# Enhancement of solid precursor vapour by a real carrier gas

The enhancement factor compares the equilibrium partial pressure of a solid's vapour in a compressed carrier with the vapour pressure of the pure solid:

$$E\equiv\frac{y_1P}{p^{\rm sat}} .$$

Component 1 is the precursor, here ZrCl$_4$, and component 2 is the carrier, here N$_2$. The $y_i$ are gas-phase mole fractions, $P$ is the total pressure, and $p^{\rm sat}(T)$ is the pressure at which the pure solid coexists with its own vapour. The product $y_1P$ is called the partial pressure by definition, also in a non-ideal gas. For $p^{\rm sat}\ll P$ and to leading virial order, the result derived below is

$$\boxed{E=\exp\!\left[\frac{P\,(V_s-2B_{12}+B_{22})}{RT}\right]}$$

where $V_s$ is the molar volume of the solid and the $B_{ij}$ are second virial coefficients.

## Premises

1. The solid is pure component 1; the carrier does not dissolve in it. Its molar volume $V_s$ is independent of pressure.
2. The vapour of component 1 consists of one molecular species, and it does not react with the carrier.
3. Solid and gas are in equilibrium at the same $T$ and $P$.
4. The gas obeys the virial equation in its pressure form, cut after the second coefficient:

$$V=\frac{nRT}{P}+nB,\qquad B=y_1^2B_{11}+2y_1y_2B_{12}+y_2^2B_{22}, \tag{1}$$

with $n=n_1+n_2$ and $y_i=n_i/n$. The $B_{ij}$ depend on temperature alone.

The limit $p^{\rm sat}/P\to0$ is taken at the end, so that the terms it removes can be seen.

## Step 1: chemical potential in the gas

At fixed temperature and amounts, $(\partial G/\partial P)=V$. The ideal-gas mixture has $V^{\rm ig}=nRT/P$, and $G-G^{\rm ig}$ vanishes as $P\to0$. Integrating the difference of the volumes from zero pressure gives

$$G=G^{\rm ig}+\int_0^P nB\,dP'=G^{\rm ig}+P\,nB . \tag{2}$$

The chemical potential is $\mu_1=(\partial G/\partial n_1)_{T,P,n_2}$. Its ideal part is $\mu_1^\circ+RT\ln(y_1P/P^\circ)$, where $P^\circ$ is the standard pressure. For the other part, write

$$nB=\frac{n_1^2B_{11}+2n_1n_2B_{12}+n_2^2B_{22}}{n_1+n_2}.$$

The quotient rule gives

$$\frac{\partial(nB)}{\partial n_1}=2y_1B_{11}+2y_2B_{12}-B .$$

Now insert $B$ from (1) and $y_1=1-y_2$. With the abbreviation

$$\delta\equiv2B_{12}-B_{11}-B_{22},$$

the right-hand side becomes $B_{11}+y_2^2\delta$. Therefore

$$\mu_1^{\rm gas}=\mu_1^\circ+RT\ln\frac{y_1P}{P^\circ}+P\left(B_{11}+y_2^2\delta\right). \tag{3}$$

## Step 2: chemical potential in the solid

For the pure solid, $(\partial\mu_1^{\rm sol}/\partial P)_T=V_s$. With constant $V_s$,

$$\mu_1^{\rm sol}(P)=\mu_1^{\rm sol}(p^{\rm sat})+V_s(P-p^{\rm sat}).$$

At $p^{\rm sat}$ the solid coexists with pure vapour, for which (3) holds with $y_1=1$ and $y_2=0$. This fixes the constant:

$$\mu_1^{\rm sol}(P)=\mu_1^\circ+RT\ln\frac{p^{\rm sat}}{P^\circ}+B_{11}p^{\rm sat}+V_s(P-p^{\rm sat}). \tag{4}$$

## Step 3: equilibrium

Setting (3) equal to (4) cancels $\mu_1^\circ$ and $P^\circ$. The terms in $B_{11}$ combine into $-B_{11}(P-p^{\rm sat})$, so

$$RT\ln E=(V_s-B_{11})(P-p^{\rm sat})-P\,y_2^2\,\delta . \tag{5}$$

This follows from premises 1–4 without any assumption about the size of $p^{\rm sat}/P$. For pure vapour, $P=p^{\rm sat}$ and $y_2=0$, and it returns $E=1$.

## Step 4: the sparingly volatile limit

Let $\varepsilon=p^{\rm sat}/P$. Then $y_1=\varepsilon E$ and $y_2=1-\varepsilon E$, and (5) becomes an equation for $E$:

$$\ln E=\frac{P}{RT}\left[(V_s-B_{11})(1-\varepsilon)-(1-\varepsilon E)^2\delta\right]. \tag{6}$$

At $\varepsilon=0$ the right-hand side no longer contains $E$. The solution there is

$$\ln E_0=\frac{P}{RT}(V_s-B_{11}-\delta)=\frac{P\,(V_s-2B_{12}+B_{22})}{RT}, \tag{7}$$

which is the boxed result. The coefficient $B_{11}$ has cancelled: in this limit a precursor molecule in the gas meets carrier molecules, not others of its own kind.

The limit is regular. At $\varepsilon=0$ the derivative of (left side minus right side) with respect to $E$ is $1/E_0$, which is not zero. By the implicit function theorem, a smooth solution $E(\varepsilon)$ starts from $E_0$. Differentiating (6) once at $\varepsilon=0$ gives its first correction:

$$\ln\frac{E}{E_0}=\frac{p^{\rm sat}}{RT}\left[2E_0\delta-(V_s-B_{11})\right]+O(\varepsilon^2). \tag{8}$$

## What "leading virial order" means

Suppose the gas volume in (1) had a further term $nDP$, with $D$ a function of temperature and composition. The integral in (2) would then gain $nDP^2/2$, and $\ln E_0$ would change at order $P^2$. The term linear in $P$ in (7) would stay as it is. To first order in pressure,

$$E_0=1+\frac{P\,(V_s-2B_{12}+B_{22})}{RT}+O(P^2).$$

## Reading the three terms

- **$V_s$**: compression raises the chemical potential of the solid. This is the Poynting term, and it increases $E_0$.
- **$-2B_{12}$**: a negative $B_{12}$, which corresponds to net attraction between precursor and carrier, lowers $\mu_1$ in the gas at given $y_1P$. More vapour is then needed for equilibrium.
- **$B_{22}$**: this term comes from the molar volume of the carrier, as the concentration shows.

In the limit $\varepsilon\to0$ the molar volume of the gas is $RT/P+B_{22}$, so the precursor concentration is $c_1=y_1/(RT/P+B_{22})$. The saturated pure vapour has $c^{\rm sat}=p^{\rm sat}/RT$ in the same limit. Hence

$$\ln\frac{c_1}{c^{\rm sat}}=\ln E_0-\ln\!\left(1+\frac{B_{22}P}{RT}\right)=\frac{P\,(V_s-2B_{12})}{RT}+O(P^2). \tag{9}$$

The carrier's own coefficient $B_{22}$ thus affects the mole fraction at first order, but not the concentration. Use (7) for a composition and (9) for an amount per volume.

## Numerical illustration: a model of ZrCl$_4$ in N$_2$

A source vessel holds the solid at 450 K under carrier gas at a total pressure of 500000 Pa. The material parameters below are all assumed, so the results belong to the model and are not measured properties of ZrCl$_4$ or N$_2$.

| Assumed parameter | Value |
|---|---|
| $p^{\rm sat}$ | 100 Pa |
| $V_s$ | 80 cm³/mol |
| $B_{11}$ | −1500 cm³/mol |
| $B_{12}$ | −150 cm³/mol |
| $B_{22}$ | 10 cm³/mol |

The contributions to the exponent in (7) are:

| Term | Contribution to $\ln E_0$ |
|---|---|
| $PV_s/RT$ | 0.0107 |
| $-2PB_{12}/RT$ | 0.0401 |
| $PB_{22}/RT$ | 0.00134 |
| Sum | 0.0521 |

The enhancement factor is therefore $E_0=$ 1.054: the equilibrium partial pressure is 5.35 per cent above $p^{\rm sat}$. The mole fraction rises from the ideal value $p^{\rm sat}/P=$ 2.00 × 10⁻⁴ to $y_1=E_0\,p^{\rm sat}/P=$ 2.11 × 10⁻⁴. The largest contribution comes from the cross coefficient $B_{12}$.

To test the limit, solve (6) numerically with the same parameters and the finite ratio $p^{\rm sat}/P$. This gives $E=$ 1.05353, against $E_0=$ 1.05350 from (7). The difference in $\ln E$ is 2.5 × 10⁻⁵, and the correction (8) gives 2.5 × 10⁻⁵. For this model, dropping the terms in $p^{\rm sat}/P$ changes $E$ by less than one part in ten thousand.

The full solution lies on the limiting value $E_0$ at small $p^{\rm sat}$, rises above it as the solid becomes more volatile, and then falls to $E=1$ where $p^{\rm sat}$ reaches $P$ and the gas is pure vapour. The curves show $E$ from (6) and $E_0$ from (7) against $p^{\rm sat}$, which is varied here as a model parameter at fixed $T=$ 450 K and $P=$ 500000 Pa, with $V_s$ and the $B_{ij}$ as in the table.

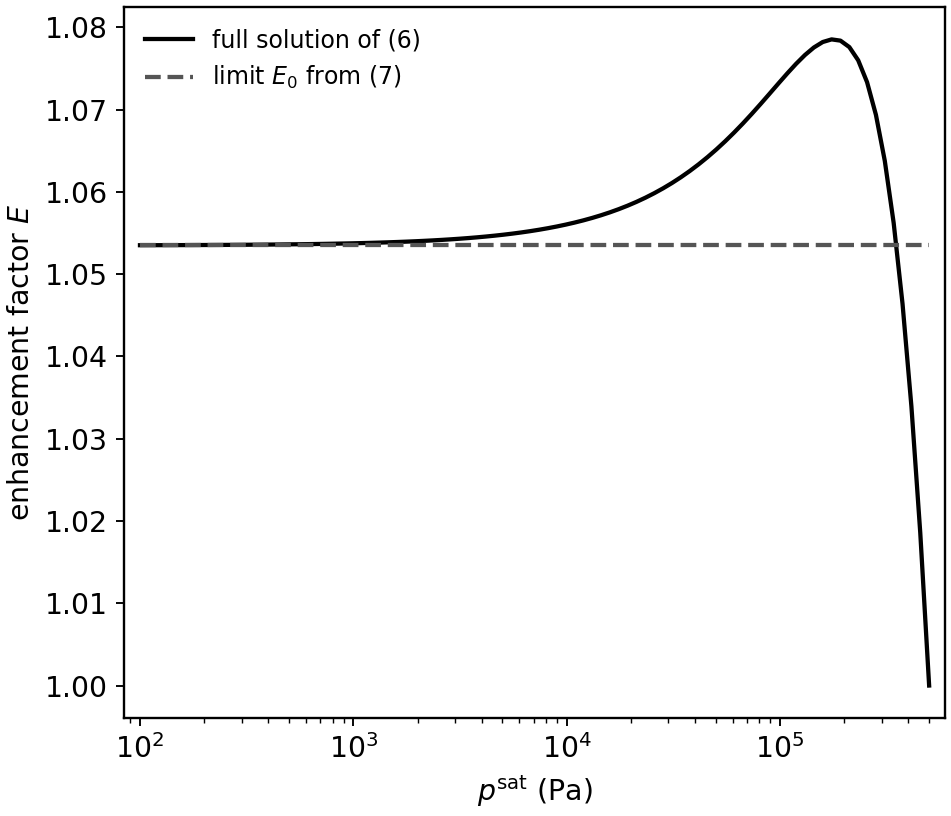

